# Negative-bias illumination stress: the charge of a doubly ionised vacancy

Under negative-bias illumination stress (NBIS), light ionises oxygen vacancies in a transistor film while a negative gate voltage keeps the film depleted. The positive charge left behind moves the threshold voltage to negative values. **The first derivation on this page is wrong**: it gives half the shift. A charge balance exposes the error, and the mended derivation follows.

## Model and conventions

The elementary charge is $q>0$, and the stress begins at $t=0$. The results hold under these premises.

1. **Geometry.** A film of thickness $t_s$ and permittivity $\varepsilon_s$ lies on a gate insulator of capacitance per area $C_i$. The coordinate $x$ runs from the insulator interface ($x=0$) to the back surface ($x=t_s$), where the electric field is zero. The electrostatics is one-dimensional, and the potential $\psi$ is measured from the source.
2. **Vacancies.** The film holds $N$ vacancies per volume, uniformly distributed and all neutral at $t=0$. Ionisation is assumed to release $z$ = 2 electrons, $V_\mathrm{O}^{0}\rightarrow V_\mathrm{O}^{2+}+2e^-$, with no population in the singly charged state. The ionised fraction is $f(t)$.
3. **Rates.** A neutral vacancy ionises at the rate $g=\sigma F$, where $\sigma$ is the cross-section for the whole conversion and $F$ is the photon flux, uniform through the film. An ionised vacancy recovers at a constant rate $r$ and takes back two electrons, which the contacts supply.
4. **Depletion.** Released electrons leave through the source and drain. The ionised vacancies are immobile and make up the space charge of the film. Free carriers are left out of Poisson's equation, and the charge in the insulator and at its interface stays fixed.
5. **Threshold.** $V_T$ is the gate voltage at which the interface potential $\psi_s=\psi(0)$ reaches a fixed value $\psi_T$, with the film still depleted. The fraction $f$ does not change during the reading. The shift is $\Delta V_T=V_T(t)-V_T(0)$.

## The attempt (wrong)

Light draws on the neutral vacancies and recovery on the ionised ones, so

$$\frac{df}{dt}=g(1-f)-rf,\qquad f(0)=0. \tag{W1}$$

The solution is

$$f(t)=\frac{g}{g+r}\left[1-e^{-(g+r)t}\right]. \tag{W2}$$

The attempt now argues that each ionisation turns one neutral vacancy into one positive centre. There are $Nf$ such centres per volume, so it writes the charge density as

$$\rho_\mathrm{w}=qNf. \tag{W3}$$

The subscript w marks quantities of the wrong attempt. The film then holds the charge $\rho_\mathrm{w}t_s$ per area, which the gate offsets with a voltage $-\rho_\mathrm{w}t_s/C_i$:

$$\Delta V_\mathrm{w}=-\frac{qNt_s}{C_i}\,\frac{g}{g+r}\left[1-e^{-(g+r)t}\right]\qquad\textbf{(wrong)}. \tag{W4}$$

This expression has the unit of a voltage, starts from zero, is negative, vanishes in the dark and saturates. It passes all five checks in spite of the error.

## The symptom: charge goes missing

Count the electrons that cross the contacts. Each ionisation sends two out and each recovery brings two back. The net number leaving per area and time is

$$\Phi=2Nt_s\left[g(1-f)-rf\right]=2Nt_s\,g\,e^{-(g+r)t},$$

where the second form follows from (W2). Up to time $t$, the electrons that have left carry a charge per area of magnitude

$$Q_\mathrm{out}=q\int_0^t\Phi\,dt'=2qNt_s\,f(t). \tag{1}$$

The film started neutral and has lost the charge $-Q_\mathrm{out}$, so it must now hold $+Q_\mathrm{out}$. In the attempt, the charge of the film and that of the departed electrons add up to

$$\rho_\mathrm{w}t_s-Q_\mathrm{out}=-qNt_s\,f\neq0.$$

The attempt creates one net negative elementary charge for every ionised vacancy, which violates charge conservation.

The same balance gives a test on the final answer. A film charge $Q_\mathrm{out}$ per area shifts the threshold by $-Q_\mathrm{out}/C_i$, as equation (5) below confirms. A correct result therefore satisfies

$$K\equiv-\frac{C_i\,\Delta V_T}{Q_\mathrm{out}}=1. \tag{2}$$

Inserting (W4) gives $K=1/2$ at every $t>0$. The test needs no knowledge of $N$, $\sigma$ or $r$, because it compares a voltage shift with a collected charge.

## The faulty line

The faulty line is **(W3)**. It multiplies the number of positive centres by $q$, although each centre is a $V_\mathrm{O}^{2+}$ and carries $2q$. Lines (W1) and (W2) count vacancies and are correct. The step from (W3) to (W4) is also correct, but it passes the wrong charge on.

The missing factor cannot be supplied by doubling $g$ on the grounds that two electrons are released. The rate $g$ counts conversions of vacancies, whatever charge each conversion moves. With $2g$ in place of $g$, the attempt would have the correct initial slope, but its time constant would change to $1/(2g+r)$, and its shift would still be bounded in magnitude by $qNt_s/C_i$.

## The mended derivation

### Kinetics

Write the rate equation as $df/dt=-(g+r)(f-f_\infty)$, with $f_\infty=g/(g+r)$. The difference $f-f_\infty$ starts at $-f_\infty$ and decays exponentially, so

$$f(t)=f_\infty\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{1}{g+r}. \tag{3}$$

### Charge

A neutral vacancy that releases $z$ electrons is left with the charge $+zq$. Hence

$$\rho=zqNf,\qquad z=2. \tag{4}$$

Now $\rho t_s=Q_\mathrm{out}$ by (1), and charge is conserved at all times.

### Electrostatics

Poisson's equation is $\psi''=-\rho/\varepsilon_s$, with $\psi'(t_s)=0$ at the back surface. Integrating twice gives

$$\psi(x)=\psi_s+u(x),\qquad u(x)=\frac{\rho}{\varepsilon_s}\left(t_sx-\frac{x^2}{2}\right).$$

The displacement field at the interface, counted along $+x$, is $-\varepsilon_s\psi'(0)=-\rho t_s$. On the insulator side it is $C_i(V_G-V_{FB}-\psi_s)$. Here $V_G$ is the gate voltage, and the flat-band voltage $V_{FB}$ of the unstressed device contains the work-function difference and the fixed charge. Equating the two gives

$$V_G=V_{FB}+\psi_s-\frac{\rho t_s}{C_i}. \tag{5}$$

At threshold $\psi_s=\psi_T$, both before and after stress. Subtracting the two cases leaves $\Delta V_T=-\rho t_s/C_i$, and (3) and (4) turn this into

$$\boxed{\Delta V_T(t)=-\frac{zqNt_s}{C_i}\,\frac{g}{g+r}\left[1-e^{-(g+r)t}\right]},\qquad z=2. \tag{6}$$

This result gives $K=1$ in the test (2).

### Build-up and saturation

The shift starts with the slope

$$\left.\frac{d\,\Delta V_T}{dt}\right|_{t=0}=-\frac{zqNt_s\,g}{C_i},$$

which is independent of $r$ because no vacancy is yet available to recover. At long times the shift tends to $-V_\infty$, with

$$V_\infty=\frac{zqNt_s}{C_i}\,\frac{\sigma F}{\sigma F+r}. \tag{7}$$

Saturation is the balance $g(1-f_\infty)=rf_\infty$ between ionisation and recovery, so for $r>0$ some vacancies remain neutral. Raising the flux shortens $\tau$ and brings $V_\infty$ towards the ceiling $zqNt_s/C_i$, which corresponds to full ionisation.

The charge number $z$ enters neither $\tau$ nor $f_\infty$. Expressions (W4) and (6) therefore have the same normalised time dependence at every flux. A fit of (W4) to a curve that obeys (6), with the correct $g$, $r$, $t_s$ and $C_i$, matches that curve and returns a vacancy density of $2N$.

## Size of the error under 365 nm light

Take a model of an amorphous gallium zinc oxide transistor at 300 K. Light of wavelength $\lambda$ = 365 nm has an irradiance $P$ = 1 mW/cm² in the film, and the gate is held 20 V below the unstressed threshold. The parameters in the table are all assumed, so the results belong to the model and are not properties of the material.

| Assumed parameter | Value |
|---|---|
| Electrons released per ionisation $z$ | 2 |
| Film thickness $t_s$ | 20 nm |
| Relative permittivity of the film $\varepsilon_s/\varepsilon_0$ | 10 |
| Insulator thickness $t_i$ | 100 nm |
| Relative permittivity of the insulator $\kappa_i$ | 4 |
| Vacancy density $N$ | 5.0 × 10¹⁷ cm⁻³ |
| Cross-section $\sigma$ | 1.0 × 10⁻¹⁸ cm² |
| Recovery rate $r$ | 5.0 × 10⁻⁴ s⁻¹ |

The insulator capacitance is $C_i=\kappa_i\varepsilon_0/t_i$ = 35.4 nF/cm². The photon energy is $hc/\lambda$ = 3.40 eV, so the flux is $F=P\lambda/(hc)$ = 1.84 × 10¹⁵ cm⁻² s⁻¹. This gives $g$ = 0.00184 s⁻¹, $\tau$ = 428 s and $f_\infty$ = 0.786.

### Threshold shift

| Stress time (s) | Ionised fraction | Wrong shift, (W4) (V) | Correct shift, (6) (V) |
|---|---|---|---|
| 60 | 0.103 | −0.465 | −0.931 |
| 300 | 0.396 | −1.79 | −3.58 |
| 1000 | 0.710 | −3.21 | −6.43 |
| Saturation | 0.786 | −3.56 | −7.11 |

The attempt misses half of the shift at every time, and 3.56 V at saturation. Its initial slope is −8.31 mV/s, against the correct −16.6 mV/s. At saturation $Q_\mathrm{out}$ is 252 nC/cm², while the attempt leaves 126 nC/cm² in the film.

Because $g>r$ here, more than half of the vacancies end up ionised, and a second symptom appears if $N$ is known independently. The correct saturated shift exceeds in magnitude the attempt's ceiling $qNt_s/C_i$ = 4.52 V. Interpreted with (W3), it would require an ionised fraction of 1.57, which is impossible for a fraction.

The correct shift (6) is twice the wrong shift (W4) at every stress time, as the two curves show for the model transistor at $g$ = 0.00184 s⁻¹ and $r$ = 5.0 × 10⁻⁴ s⁻¹. Both build up with the same time constant $\tau$ = 428 s, so their shape does not reveal the error. The wrong curve levels off towards −3.56 V, while the correct one crosses the attempt's ceiling at −4.52 V and approaches −7.11 V.

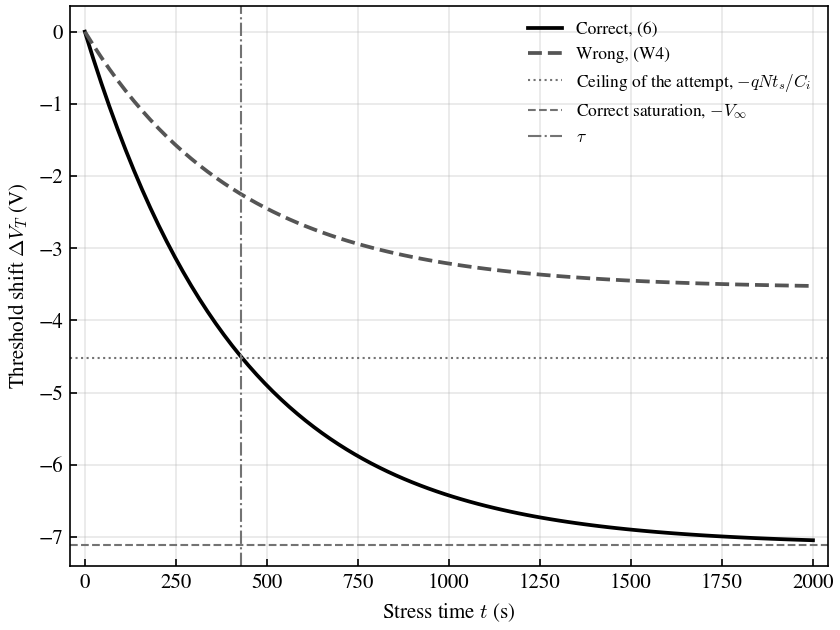

### Time to reach a limit

Let $V^*$ be the largest allowed magnitude of the shift, and put $a=V^*/V_\infty$. Solving (6) and (W4) for the time at which this limit is reached gives

$$t^*=-\tau\ln(1-a),\qquad t^*_\mathrm{w}=-\tau\ln(1-2a). \tag{8}$$

For $0<a<1/2$ both times are finite. Since $(1-a)^2>1-2a$, taking logarithms shows that $t^*_\mathrm{w}>2t^*$: the attempt overstates the allowed stress time by more than a factor of two. For a limit of 3 V it predicts 794 s instead of 234 s, a factor of 3.39.

For $1/2\le a<1$ the attempt predicts that the limit is never reached, although it is. A limit of 5 V lies in this range, and the model transistor crosses it after 519 s.

### Check of the depletion premise

The potential in the film is highest at the back surface, where it exceeds $\psi_s$ by

$$u_b=u(t_s)=\frac{\rho t_s^2}{2\varepsilon_s}=\eta\,|\Delta V_T|,\qquad \eta=\frac{C_it_s}{2\varepsilon_s}.$$

In this model $\eta$ = 0.0400. Equation (5) then gives

$$\psi(t_s)-\psi_T=V_G-V_T(0)+(1+\eta)\,|\Delta V_T|.$$

At saturation under the stress bias this difference is −12.6 V. The whole film stays below the threshold potential throughout the stress, consistent with premise 4, even with the full charge $2q$ per ionised vacancy.

### Reading the shift at a fixed electron density

Premise 5 fixes the interface potential. Suppose instead that the shift is read at a fixed number of free electrons per area, with the electrons non-degenerate and still left out of Poisson's equation. At temperature $T$ their number is proportional to $\int_0^{t_s}e^{q\psi/k_BT}dx$. Before stress $u=0$. After stress, keeping the integral fixed requires a lower $\psi_s$, and (5) gives the shift

$$\Delta V_n=\Delta V_T-\frac{k_BT}{q}\ln\left[\frac{1}{t_s}\int_0^{t_s}e^{qu(x)/k_BT}dx\right].$$

Since $0\le u\le u_b$, the magnitude of $\Delta V_n$ lies between $|\Delta V_T|$ and $(1+\eta)|\Delta V_T|$. With $u=u_b[1-(1-x/t_s)^2]$ and $b=qu_b/k_BT$, the integral is Gaussian and

$$\Delta V_n=\Delta V_T-\frac{k_BT}{q}\left[b+\ln\frac{\sqrt{\pi}\,\operatorname{erf}\sqrt{b}}{2\sqrt{b}}\right]. \tag{9}$$

At saturation, (9) gives −7.36 V with the correct charge density (4) and −3.67 V with the wrong density (W3), a ratio of 2.004. Changing the definition of the threshold moves the correct shift by 0.250 V, whereas counting one charge per vacancy loses 3.69 V of it.